# Flat-band-voltage noise from oxide traps

An electron trapped in a gate oxide shifts the flat-band voltage, and its release shifts it back. These six problems add up many such traps to obtain the McWhorter $1/f$ spectrum, then use it to extract a trap density. At each **Pause**, write down your prediction before reading on.

**Conventions.** Spectral densities are one-sided: the integral over $f$ from 0 to $\infty$ equals the variance. $q>0$ is the elementary charge, $\omega=2\pi f$, and $k$ is the Boltzmann constant. The gate has width $W$ and length $L$. The oxide has thickness $d$, permittivity $\varepsilon$ and capacitance per area $C_{ox}=\varepsilon/d$. Depth $x$ runs from the channel interface into the oxide.

## Problem 1: What does one electron do?

One electron is trapped at depth $x$. Treat its charge as a uniform sheet over the gate area. Find the flat-band-voltage shift.

**Pause.** Which position gives the larger shift: near the channel or near the gate?

**Solution.** The sheet has charge per area $\sigma=-q/(WL)$. At flat band the field at the channel interface is zero. By Gauss's law the sheet's contribution to the field is therefore zero between channel and sheet, and $\sigma/\varepsilon$ between sheet and gate. The gate potential relative to the channel changes by

$$\delta V_{FB}=-\int_x^d\frac{\sigma}{\varepsilon}\,dz=-\frac{\sigma(d-x)}{\varepsilon}=\frac{q}{WLC_{ox}}\left(1-\frac{x}{d}\right).$$

The shift is positive and largest at the channel interface. A trap at the gate contributes nothing.

## Problem 2: What spectrum does one trap produce?

The trap occupancy $n$ is 0 or 1. An empty trap captures an electron at rate $1/\tau_c$, and a filled trap emits it at rate $1/\tau_e$. Both rates are constant in time. Find the spectrum of $n$.

**Pause.** Suppose the trap is filled at time zero. How does its probability of being filled approach the mean?

**Solution.** The probability $P(t)$ that the trap is filled obeys

$$\frac{dP}{dt}=\frac{1-P}{\tau_c}-\frac{P}{\tau_e}.$$

Setting the derivative to zero gives the mean occupancy $p=\tau_e/(\tau_c+\tau_e)$. Starting from $P(0)=1$, the solution is

$$P(t)=p+(1-p)e^{-t/\tau},\qquad \frac1\tau=\frac1{\tau_c}+\frac1{\tau_e}.$$

The product $n(0)n(t)$ is 1 if the trap is filled at both times, so its mean is $pP(t)$. Subtracting the squared mean gives the autocovariance

$$C(t)=pP(t)-p^2=p(1-p)e^{-t/\tau}.$$

The Wiener–Khinchin theorem for this stationary process gives

$$S_n(f)=4\int_0^\infty C(t)\cos(\omega t)\,dt=4p(1-p)\frac{\tau}{1+\omega^2\tau^2}.$$

As a check, integrating $S_n$ over all positive $f$ returns $p(1-p)$, the variance of a variable that is 0 or 1.

## Problem 3: Which energies contribute?

Let the traps have a density $N_t$ per volume and energy, uniform in depth and energy. Their mean occupancy is

$$p(E)=\frac{1}{1+e^{(E-E_F)/kT}},$$

with any degeneracy factor absorbed into $E$. Assume that the relaxation time $\tau$ depends on depth but not on energy. Sum the factor $p(1-p)$ over energy.

**Pause.** Do deeply filled traps, half-filled traps or empty traps fluctuate most?

**Solution.** The product $p(1-p)$ has its maximum, $1/4$, at $p=1/2$, which means $E=E_F$. It vanishes for a trap that stays filled or stays empty. Differentiating the occupancy gives

$$p(1-p)=-kT\frac{dp}{dE}.$$

The energy integral therefore needs the end values of $p$ alone:

$$\int_{-\infty}^{\infty}p(1-p)\,dE=kT\,[p(-\infty)-p(\infty)]=kT.$$

For a trap band from $E_1$ to $E_2$, the same step gives $kT[p(E_1)-p(E_2)]$. This tends to $kT$ when $E_F$ lies many $kT$ inside both edges. The unbounded band is used below.

## Problem 4: How do Lorentzians become $1/f$?

Let tunnelling set the relaxation time

$$\tau(x)=t_0e^{x/\lambda},\qquad 0\le x\le x_m<d,$$

where $\lambda$ is the attenuation length of the tunnelling rate. The deepest trap has $\tau_m=t_0e^{x_m/\lambda}$. Evaluate

$$J(f)=\int_0^{x_m}\frac{\tau}{1+\omega^2\tau^2}\,dx.$$

**Pause.** Equal steps in depth multiply $\tau$ by equal factors. What is $dx$ in terms of $d\tau$?

**Solution.** From $x=\lambda\ln(\tau/t_0)$ follows $dx=\lambda\,d\tau/\tau$. The factor $\tau$ cancels:

$$J=\lambda\int_{t_0}^{\tau_m}\frac{d\tau}{1+\omega^2\tau^2}
=\frac{\lambda}{\omega}\left[\arctan(\omega\tau_m)-\arctan(\omega t_0)\right].$$

Define the corner frequencies of the deepest and shallowest traps:

$$f_d=\frac1{2\pi\tau_m},\qquad f_s=\frac1{2\pi t_0}.$$

Then

$$J=\frac{\lambda}{4f}\,G(f),\qquad G=\frac2\pi\left[\arctan\frac{f}{f_d}-\arctan\frac{f}{f_s}\right].$$

Since $\arctan u=\pi/2-\arctan(1/u)$ for $u>0$,

$$G=1-\frac2\pi\left[\arctan\frac{f_d}{f}+\arctan\frac{f}{f_s}\right].$$

Thus $G\to1$ for $f_d\ll f\ll f_s$, and $J\to\lambda/(4f)$.

**Pause.** What happens outside the two corners?

For $f\to0$, $J$ tends to the constant $\lambda(\tau_m-t_0)$. For $f\to\infty$, it falls as $1/f^2$:

$$J\to\frac{\lambda}{4\pi^2f^2}\left(\frac1{t_0}-\frac1{\tau_m}\right).$$

The $1/f$ region is the stretch between these two limits.

The full integral $J(f)$ is compared with the approximation $\lambda/(4f)$ for the assumed values $\lambda$ = 0.1 nm, $t_0$ = 0.1 ns and $x_m$ = 2.5 nm. The two curves run together well inside the corners $f_d$ and $f_s$. Below $f_d$ the full integral levels off, and above $f_s$ it falls more steeply than $1/f$.

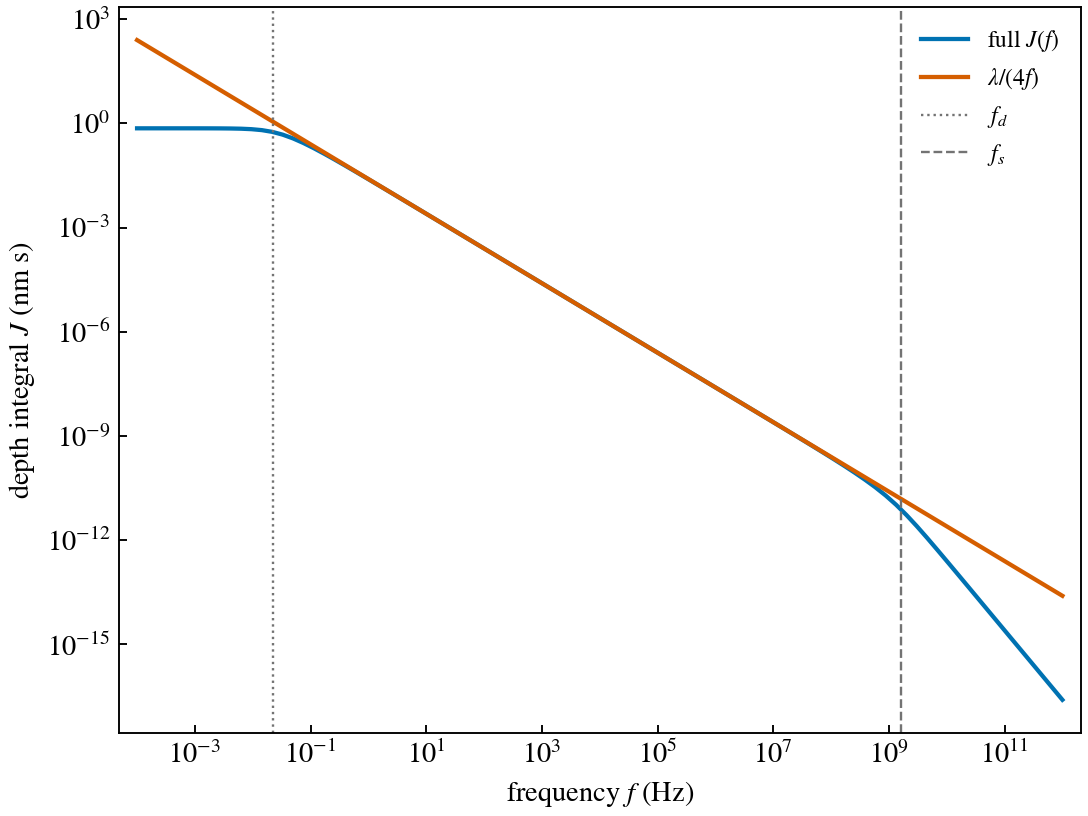

**Which depth is heard at frequency $f$?** Write $\omega\tau=e^{(x-x_f)/\lambda}$ with $x_f=\lambda\ln[1/(\omega t_0)]$. The integrand becomes

$$\frac{\tau}{1+\omega^2\tau^2}=\frac{1}{2\omega\cosh[(x-x_f)/\lambda]}.$$

It peaks at $x_f$, where $\omega\tau=1$. Lower frequencies probe deeper traps.

## Problem 5: Assemble the flat-band-voltage spectrum

Assume that the traps fluctuate independently. Combine the four results.

**Pause.** The squared shift of one electron scales as $1/(WL)^2$. How should the total noise scale with gate area?

**Solution.** Spectra of independent fluctuations add. A slice $dx\,dE$ contains $N_tWL\,dx\,dE$ traps, so one power of the area cancels:

$$S_{V_{FB}}=\left(\frac{q}{WLC_{ox}}\right)^2 4kT\,N_tWL\int_0^{x_m}\left(1-\frac xd\right)^2\frac{\tau}{1+\omega^2\tau^2}\,dx.$$

The electrostatic weight lies between $(1-x_m/d)^2$ and 1. Define $K$ as the weighted integral divided by $\lambda/(4f)$. Then

$$S_{V_{FB}}=\frac{q^2kT\lambda N_t}{WLC_{ox}^2f}\,K(f),\qquad \left(1-\frac{x_m}{d}\right)^2G<K<G.$$

For $x_m\ll d$ and $f_d\ll f\ll f_s$, both bounds tend to 1. This gives the McWhorter result:

$$\boxed{S_{V_{FB}}(f)=\frac{q^2kT\lambda N_t}{WLC_{ox}^2\,f}}$$

**Pause.** The oxide is made half as thick, with $N_t$, $\lambda$, $\varepsilon$ and the gate area unchanged. What does the boxed formula predict?

$C_{ox}$ doubles, so $S_{V_{FB}}$ falls to one quarter.

## Problem 6: Extract a trap density from an oxide thin-film transistor

Consider a model amorphous indium gallium zinc oxide transistor with an SiO₂ gate dielectric. The exercise gives these conditions and made-up readings:

| Quantity | Value |
|---|---|
| Temperature $T$ | 300 K |
| Gate width $W$ | 50 µm |
| Gate length $L$ | 10 µm |
| Oxide thickness $d$ | 100 nm |
| Frequency $f$ | 10 Hz |
| Transconductance $g_m$ | 1.0 × 10⁻⁶ A/V |
| Drain-current noise $S_I$ | 1.2 × 10⁻²² A²/Hz |

The model's assumed parameters are:

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the oxide | 3.9 |
| Attenuation length $\lambda$ | 0.1 nm |
| Shortest time $t_0$ | 0.1 ns |
| Greatest trap depth $x_m$ | 2.5 nm |

The drain voltage is small, so the channel is taken as uniform along its length. The current depends on the gate and trap charge through $V_G-V_{FB}$ alone, and all of $S_I$ is assigned to the traps. Find $N_t$.

**Pause.** How do you turn current noise into flat-band-voltage noise?

**Solution.**

**Step 1: refer the noise to the gate.** At fixed gate voltage, $\delta I=-g_m\,\delta V_{FB}$. Squaring removes the sign:

$$S_{V_{FB}}=\frac{S_I}{g_m^2}.$$

This gives 1.20 × 10⁻¹⁰ V²/Hz, or 34.6 µV for $\sqrt{fS_{V_{FB}}}$.

**Step 2: invert the McWhorter result.** The capacitance per area is 34.5 nF/cm². Solving the boxed formula for the density,

$$N_t=\frac{WLC_{ox}^2\,f\,S_{V_{FB}}}{q^2kT\lambda},$$

gives 1.08 × 10¹⁸ cm⁻³ eV⁻¹.

**Step 3: check the frequency window.** The deepest traps have $\tau_m$ = 7.20 s. The corners are $f_d$ = 0.0221 Hz and $f_s$ = 1.59 × 10⁹ Hz, and the chosen frequency lies between them. The finite window lowers the spectrum by 0.14 %.

**Pause.** Problem 1 also gave deeper charge a smaller effect. Will including it raise or lower the extracted density?

**Step 4: include the electrostatic weight.** Numerical integration of the weighted expression in Problem 5 gives $K$ = 0.9613. Since $K<1$, more traps are needed to produce the same noise. Dividing the density from Step 2 by $K$ gives

$N_t$ = **1.12 × 10¹⁸ cm⁻³ eV⁻¹**.

For this model, the electrostatic weight changes the answer more than the finite frequency window does.

**Step 5: locate the traps.** At 10 Hz the integrand without the electrostatic weight peaks at $x_f$ = 1.89 nm.

**Pause.** Where does that peak move if the frequency is raised tenfold?

The definition of $x_f$ gives a shift of $\lambda\ln10$ = 0.230 nm towards the channel. A frequency sweep is therefore a depth sweep on a logarithmic scale, with $\lambda$ and $t_0$ setting that scale. The extracted density and depth belong to the model because they rest on its assumed parameters.